Dear colleague,

The relaxation time of an Ising chain under heat-bath dynamics follows from its flip rate. I derive it for you in nine problems, the last of which applies it to a model of your cobalt chains on the steps of Pt$(9\,9\,7)$.

I take $N\ge 3$ spins $s_j=\pm1$ on a ring, $s_{j+N}=s_j$, in zero field and with each bond counted once:

$$E=-J\sum_{j=1}^{N}s_js_{j+1},\qquad J>0 .$$

The temperature $T$ is positive, and $\beta=1/k_BT$. My abbreviations are

$$K=\beta J,\qquad u=\tanh K,\qquad \gamma=\tanh(2\beta J)=\frac{2u}{1+u^2}.$$

Lengths are in lattice spacings. Each site is updated at the ticks of its own Poisson clock of unit rate, so that one unit of time, called a sweep, contains $N$ updates on average. Angular brackets denote averages over the random history, or over the equilibrium distribution where I say so.

## Problem 1. The flip rate

In a heat-bath update the spin $s_j$ is drawn afresh from its Boltzmann distribution, with all other spins held fixed. Find the rate at which it flips, and show that the dynamics leads to equilibrium.

**Solution.** The part of the energy that contains $s_j$ is $-s_jh_j$, with the local field $h_j=J(s_{j-1}+s_{j+1})$. The new value $s'$ therefore has the probability

$$p(s')=\frac{e^{\beta s'h_j}}{2\cosh\beta h_j}=\frac12\left[1+s'\tanh\beta h_j\right].$$

A flip is the outcome $s'=-s_j$. Updates arrive at unit rate, so the flip rate per sweep is Glauber's rate,

$$w_j=\frac12\left[1-s_j\tanh\beta h_j\right].\tag{1}$$

The flip changes the energy by $\Delta E=2s_jh_j$ and leaves $h_j$ unchanged. The ratio of the forward rate to the backward rate is then

$$\frac{1-s_j\tanh\beta h_j}{1+s_j\tanh\beta h_j}=e^{-2\beta s_jh_j}=e^{-\beta\Delta E}.$$

This is detailed balance, which makes the Boltzmann distribution stationary. All flip rates are positive, so any configuration can be reached from any other. By the convergence theorem for finite irreducible Markov processes in continuous time, every initial distribution tends to the Boltzmann distribution.

## Problem 2. A closed equation for the mean spins

Find the equation of motion of $m_j(t)=\langle s_j(t)\rangle$ for an arbitrary initial distribution.

**Solution.** In a short time $dt$ the spin flips with probability $w_j\,dt$, and a flip changes it by $-2s_j$. With $s_j^2=1$, Eq. (1) gives

$$\frac{dm_j}{dt}=-2\langle s_jw_j\rangle=-m_j+\langle\tanh\beta h_j\rangle .$$

The sum $s_{j-1}+s_{j+1}$ takes the values $-2$, $0$ and $2$, at which $\tanh\beta h_j$ equals $-\gamma$, $0$ and $\gamma$. These three points lie on a straight line through the origin, so for every configuration

$$\tanh\beta h_j=\frac{\gamma}{2}\,(s_{j-1}+s_{j+1}).$$

Here I have used both the zero field and the fact that a spin has two equally coupled neighbours. The average of the right side contains no products of spins, and the equations close:

$$\frac{dm_j}{dt}=-m_j+\frac{\gamma}{2}\,(m_{j-1}+m_{j+1}).\tag{2}$$

No expansion in $m_j$ was made, so you may use Eq. (2) for a fully magnetised initial state as well as for a small disturbance.

## Problem 3. The modes

Find the decay time of the mode of wavevector $q$. Compare it with that of a simulation in which a sweep consists of $N$ updates at independently and uniformly chosen sites.

**Solution.** On the ring the allowed wavevectors are $q=2\pi n/N$ with $n=0,\dots,N-1$. Define $\hat m_q=\sum_j e^{-iqj}m_j$. A shift of the site index by one multiplies this sum by $e^{\pm iq}$, so the two neighbour terms in Eq. (2) combine into $\gamma\cos q\;\hat m_q$. Each mode then obeys $d\hat m_q/dt=-(1-\gamma\cos q)\,\hat m_q$, with the solution

$$\hat m_q(t)=\hat m_q(0)\,e^{-t/\tau_q},\qquad \tau_q=\frac{1}{1-\gamma\cos q}.\tag{3}$$

Since $0<\gamma<1$, all these times are finite and positive, and the longest belongs to $q=0$. That mode is the mean of the total magnetisation $M=\sum_js_j$. Inserting $1-\gamma=2/(e^{4K}+1)$ gives

$$\tau_0=\frac{e^{4K}+1}{2}.\tag{4}$$

In the simulation with discrete steps, a given site is chosen with probability $1/N$, and its mean is then replaced by $\frac{\gamma}{2}(m_{j-1}+m_{j+1})$. One step thus multiplies $\hat m_q$ by $1-1/(N\tau_q)$, and one sweep by the $N$th power of this factor. The decay time in sweeps is

$$\tau_q^{\rm step}=-\frac{1}{N\ln\left[1-1/(N\tau_q)\right]}=\tau_q-\frac{1}{2N}+O(N^{-2}).$$

Equation (3) therefore holds at any $N\ge3$ for Poisson clocks, and in the limit $N\to\infty$ for discrete steps at random sites. I keep the Poisson clocks from here on.

## Problem 4. The correlation length

Find the equilibrium correlation of two spins $r$ sites apart, and express $\gamma$ through the correlation length $\xi$ of the infinite ring.

**Solution.** Introduce the transfer matrix and the spin matrix,

$$V=\begin{pmatrix}e^{K}&e^{-K}\\ e^{-K}&e^{K}\end{pmatrix},\qquad \sigma=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

The Boltzmann weight is a product of one element of $V$ for each bond, so the sum over configurations is a trace. The eigenvectors of $V$ are $(1,1)$ and $(1,-1)$, with eigenvalues $2\cosh K$ and $2\sinh K$, whose ratio is $u$. The matrix $\sigma$ exchanges the two eigenvectors. Taking the traces in this basis gives, for $0\le r\le N$,

$$\langle s_js_{j+r}\rangle=\frac{\operatorname{Tr}(\sigma V^r\sigma V^{N-r})}{\operatorname{Tr}V^N}=\frac{u^r+u^{N-r}}{1+u^N}.$$

As $N\to\infty$ at fixed $r$ this tends to $u^r$. Writing $u^r=e^{-r/\xi}$ defines the correlation length:

$$\frac1\xi=-\ln\tanh K=2\operatorname{artanh}e^{-2K}.\tag{5}$$

For $K\to\infty$ it follows that $\xi\simeq e^{2K}/2$, where $\simeq$ means that the ratio of the two sides tends to one. Finally, $\cosh(1/\xi)=(u+1/u)/2$, which is the reciprocal of $2u/(1+u^2)$. Hence

$$\gamma=\frac{1}{\cosh(1/\xi)}.\tag{6}$$

## Problem 5. The dynamic exponent

The dynamic exponent $z$ is defined as the limit of $\ln\tau_0/\ln\xi$ for $T\to0$. Find it, together with the limiting form of $\tau_q$ at long wavelengths.

**Solution.** Equations (3) and (6) eliminate the temperature in favour of $\xi$:

$$\tau_q=\frac{\cosh(1/\xi)}{\cosh(1/\xi)-\cos q}.$$

At $q=0$ use $\cosh x-1=2\sinh^2(x/2)$ and expand in $1/\xi$:

$$\tau_0=1+\frac{1}{2\sinh^2(1/2\xi)}=2\xi^2+\frac56+O(\xi^{-2}).$$

Here $1/2\xi$ stands for $1/(2\xi)$. Together with Eq. (4) this gives the low-temperature result

$$\tau_0\simeq\frac12e^{4K}\simeq2\xi^2,\qquad z=2.\tag{7}$$

For a numerical check take $K$ = 1.5. Equation (5) gives $\xi$ = 10.034, and Eq. (4) gives $\tau_0$ = 202.21 sweeps, to be compared with $2\xi^2$ = 201.38 and $2\xi^2+5/6$ = 202.21.

Now let $\xi\to\infty$ at fixed $q\xi$ on the infinite ring. The numerator of $\tau_q$ tends to one and the denominator behaves as $(\xi^{-2}+q^2)/2$, so

$$\tau_q\simeq\frac{2\xi^2}{1+q^2\xi^2}.$$

For $1/\xi\ll q\ll1$ this reduces to $2/q^2$. The same exponent thus relates the decay time to the correlation length at $q=0$ and to the wavelength in this range.

## Problem 6. No observable relaxes more slowly

Equation (3) concerns quantities linear in the spins. Show that no eigenmode of the full process on the $2^N$ configurations has a decay time longer than $\tau_0$.

**Solution.** Carry out each update by drawing a number $U$ uniformly between 0 and 1 and setting $s_j=+1$ if $U<\frac12(1+\tanh\beta h_j)$, and $s_j=-1$ otherwise. Run one copy of the ring from every initial configuration, using the same clocks and the same numbers $U$ for all copies.

Because $J>0$, the threshold for $U$ increases with each neighbouring spin. If one copy lies at or above another at every site, an update therefore preserves this order. All copies stay between the one that started with all spins up and the one that started with all spins down.

By Eq. (3), these two extreme copies have the mean spins $m_j^\pm=\pm e^{-t/\tau_0}$. They differ at site $j$ with probability $(m_j^+-m_j^-)/2=e^{-t/\tau_0}$. The probability that they differ anywhere is at most $Ne^{-t/\tau_0}$, and when they agree everywhere, all copies agree. For any real observable $f$ and any two initial configurations $a$ and $b$, it follows that

$$\left|\langle f(t)\rangle_a-\langle f(t)\rangle_b\right|\le(\max f-\min f)\,Ne^{-t/\tau_0}.$$

Detailed balance makes the decay rates real and allows real eigenfunctions. If $f$ is a nonconstant eigenfunction with rate $\lambda$, the left side equals $|f(a)-f(b)|\,e^{-\lambda t}$, and we can choose $f(a)\ne f(b)$. The inequality at large $t$ then requires $\lambda\ge1/\tau_0$. The magnetisation attains this bound, so $\tau_0$ is the longest relaxation time of the ring.

## Problem 7. The length of a Monte Carlo run

A run starts in equilibrium and lasts $t_r$ sweeps. Find the variance of the time average $\bar M$ of the magnetisation. How long a run brings its standard error below a fraction $\epsilon$ of the equilibrium spread $\langle M^2\rangle^{1/2}$?

**Solution.** The equilibrium mean of $M$ vanishes by spin reversal. Starting from a definite configuration, Eq. (3) gives the mean $M(0)e^{-t/\tau_0}$ at a later time $t$. Multiplying by $M(0)$ and averaging over the equilibrium distribution yields

$$\langle M(0)M(t)\rangle=\langle M^2\rangle\,e^{-t/\tau_0}.$$

The variance of $\bar M=t_r^{-1}\int_0^{t_r}M\,dt$ is a double integral over two times. The integrand depends on their difference, so

$$\langle\bar M^2\rangle=\frac{2\langle M^2\rangle}{t_r^2}\int_0^{t_r}(t_r-t)\,e^{-t/\tau_0}\,dt=\frac{2\tau_0\langle M^2\rangle}{t_r}\left[1-\frac{\tau_0}{t_r}\left(1-e^{-t_r/\tau_0}\right)\right].$$

The bracket is less than one and tends to one for $t_r\gg\tau_0$. A long run is thus worth $t_r/2\tau_0$ independent samples, and $t_r=2\tau_0/\epsilon^2$ is sufficient. For $K$ = 1.5 and $\epsilon$ = 0.01 this is 4.04 × 10⁶ sweeps. By Eq. (7) the required length grows as $4\xi^2/\epsilon^2$ at low temperature.

## Problem 8. A chain with two ends

Remove the bond between sites $N$ and 1. Find the longest decay time $\tau_{\rm op}$ of the mean spins in this open chain, and bound the decay from a fully magnetised state.

**Solution.** Equation (2) still holds at the interior sites. At the first site $h_1=Js_2$, so $\tanh\beta h_1=us_2$ and

$$\frac{dm_1}{dt}=-m_1+um_2,$$

with the mirror image of this equation at site $N$. Try the symmetric mode

$$m_j=v_je^{-\lambda t},\qquad v_j=\cos\left[q\left(j-\frac{N+1}{2}\right)\right].$$

The interior equations give $\lambda=1-\gamma\cos q$ as before. Continue the cosine to $j=0$, so that it satisfies the interior equation at $j=1$ too. The end equation then requires $uv_2=\frac{\gamma}{2}(v_0+v_2)$, which is $v_0=u^2v_2$.

With $\theta=(N-1)q/2$ we have $v_0=\cos(\theta+q)$ and $v_2=\cos(\theta-q)$. The addition theorem turns the condition into

$$\tan\frac{(N-1)q}{2}\,\tan q=\frac{1-u^2}{1+u^2}=\frac{1}{\cosh(2\beta J)}.\tag{8}$$

On $0<q<\pi/(N-1)$ the left side rises monotonically from zero to infinity, so there is one root in this interval. From now on $q$ and $\theta$ refer to that root. It has $\theta<\pi/2$, and therefore $0<\cos\theta\le v_j\le1$.

The equations of motion have the form $dm/dt=-m+Bm$, where the matrix $B$ is irreducible and has no negative entries. By the Perron–Frobenius theorem the positive eigenvector $v$ belongs to the largest eigenvalue of $B$, and hence to the slowest decay. Writing $\cos q=1-2\sin^2(q/2)$ gives

$$\frac{1}{\tau_{\rm op}}=\frac{2}{e^{4K}+1}+2\gamma\sin^2\frac q2.\tag{9}$$

For a long chain, the bound $q<\pi/(N-1)$ implies

$$1<\frac{\tau_0}{\tau_{\rm op}}<1+\frac{\pi^2\tau_0}{2(N-1)^2}.$$

In view of Eq. (7), the open chain has the ring's time $e^{4K}/2$ in the range $1\ll\xi\ll N$.

In the opposite range, $\xi\gg N$, the right side of Eq. (8) is so small that both tangents can be replaced by their arguments. This gives $q^2\simeq4e^{-2K}/(N-1)$. The second term of Eq. (9) becomes $2e^{-2K}/(N-1)$, and the first is smaller by the factor $(N-1)e^{-2K}$, which tends to zero. Hence

$$\tau_{\rm op}\simeq\frac{N-1}{2}\,e^{2K}\simeq(N-1)\,\xi\qquad(\xi\gg N).\tag{10}$$

For the fully magnetised start, $m_j(0)=1$ lies between $v_j$ and $v_j/\cos\theta$. The propagator $e^{-t}e^{tB}$ has no negative entries, so it preserves these inequalities. Using $\cos\theta\le v_j\le1$ once more and averaging over the sites, we obtain

$$\cos\theta\;e^{-t/\tau_{\rm op}}\le\frac{\langle M(t)\rangle}{N}\le\frac{e^{-t/\tau_{\rm op}}}{\cos\theta}.\tag{11}$$

## Problem 9. Cobalt chains on the steps of Pt$(9\,9\,7)$

Model each of your chains as an isolated open chain with one Ising spin per cobalt atom. Let the platinum act as a heat bath that produces the rate (1), with one sweep lasting a time $t_s$. I assume $J$ = 5 meV, $N$ = 80 and a temperature-independent $t_s$ = 1 ns. All the numbers below belong to this model and are not measured properties of cobalt on platinum.

You saturate the chains and switch the field off at $t=0$. Find the decay time of the remanent magnetisation, its Arrhenius slope, and the temperature at which the decay time equals an observation time $t_{\rm obs}$ = 100 s.

**Solution.** At each temperature I take $\xi$ from Eq. (5), the ring's time from Eq. (4), the root from Eq. (8) and the open chain's time from Eq. (9).

| $T$ (K) | $\xi$ (spacings) | ring, $t_s\tau_0$ (s) | open chain, $t_s\tau_{\rm op}$ (s) | $\theta$ (rad) |
|---|---|---|---|---|
| 60 | 3.43 | 2.44 × 10⁻⁸ | 2.41 × 10⁻⁸ | 1.44 |
| 40 | 9.09 | 1.66 × 10⁻⁷ | 1.53 × 10⁻⁷ | 1.28 |
| 20 | 166 | 5.48 × 10⁻⁵ | 1.12 × 10⁻⁵ | 0.470 |
| 10 | 5.48 × 10⁴ | 6.01 | 0.00433 | 0.0268 |
| 5 | 6.01 × 10⁹ | 7.21 × 10¹⁰ | 474 | 8.11 × 10⁻⁵ |

The last column enters Eq. (11). At 10 K that bound confines the remanence, at all times, to a relative deviation of 0.036 percent from a single exponential with the tabulated decay time.

The limiting forms (7) and (10) are equal when $e^{2K}=N-1$. This defines the crossover temperature

$$T_\times=\frac{2J}{k_B\ln(N-1)},$$

which is 26.6 K in the model.

From the decay times $t_d=t_s\tau_{\rm op}$ at two temperatures you can form the Arrhenius slope

$$E_a=\frac{k_B\ln\left[t_d(T')/t_d(T)\right]}{1/T'-1/T}.$$

Equation (7) predicts $4J$ = 20 meV for $1\ll\xi\ll N$, and Eq. (10) predicts $2J$ = 10 meV for $\xi\gg N$. The table gives 19.1 meV between 60 K and 40 K, above the crossover. Between 10 K and 5 K, below the crossover, it gives 10.0 meV. Reading the latter slope as $4J$ would give you half the model's coupling.

Define the blocking temperature $T_b$ by setting the decay time equal to $t_{\rm obs}$. Equations (4) and (10) give

$$T_b^{\rm ring}=\frac{4J}{k_B\ln(2t_{\rm obs}/t_s-1)},\qquad T_b^{\rm op}\simeq\frac{2J}{k_B\ln\left[2t_{\rm obs}/\big((N-1)t_s\big)\right]}.$$

The values are 8.92 K for the ring and 5.36 K for the open chain. At the latter temperature the full equations (8) and (9) return a decay time of 100 s, which confirms the use of Eq. (10).

Where does the open chain part from the ring, and how far does this lower its blocking temperature? The figure shows both decay times and the limit (10) against $1/T$, for $J$ = 5 meV, $N$ = 80 and $t_s$ = 1 ns. The open chain follows the ring at high temperature and bends over around $T_\times$ from a slope near $4J$ to the slope $2J$, so that it reaches $t_{\rm obs}$ only at 5.36 K, whereas the ring does so at 8.92 K.

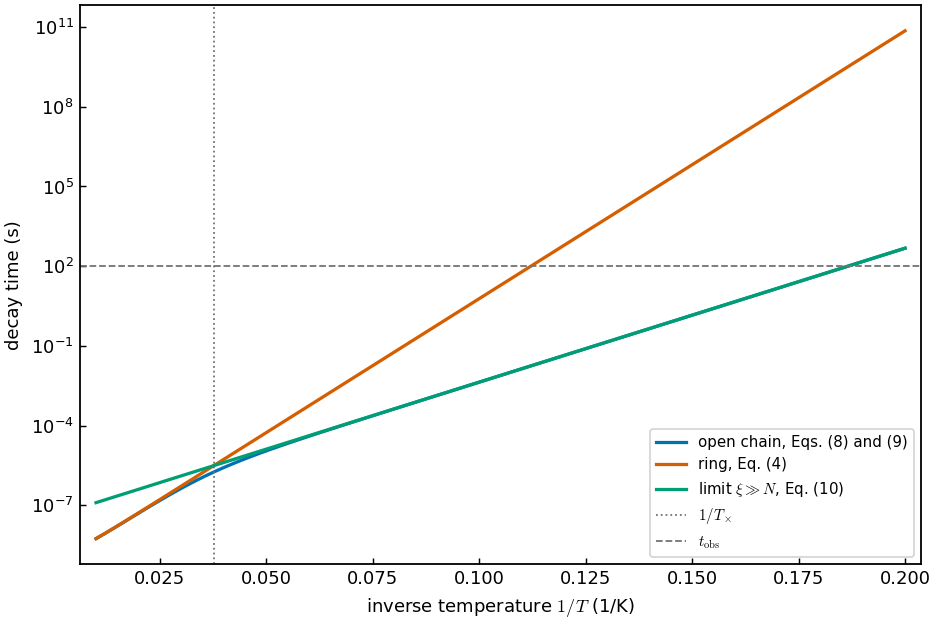

Finally, let the sweep time itself be activated, $t_s\propto e^{\Delta/k_BT}$ with a constant barrier $\Delta$. The times measured in sweeps are unchanged, so every slope $E_a$ rises by $\Delta$. The limiting slopes become $E_1=4J+\Delta$ for $1\ll\xi\ll N$ and $E_2=2J+\Delta$ for $\xi\gg N$. If your chains satisfy the model's premises and your temperatures reach both ranges, the two slopes give you the coupling $J=(E_1-E_2)/2$ and the barrier $\Delta=2E_2-E_1$.

With best wishes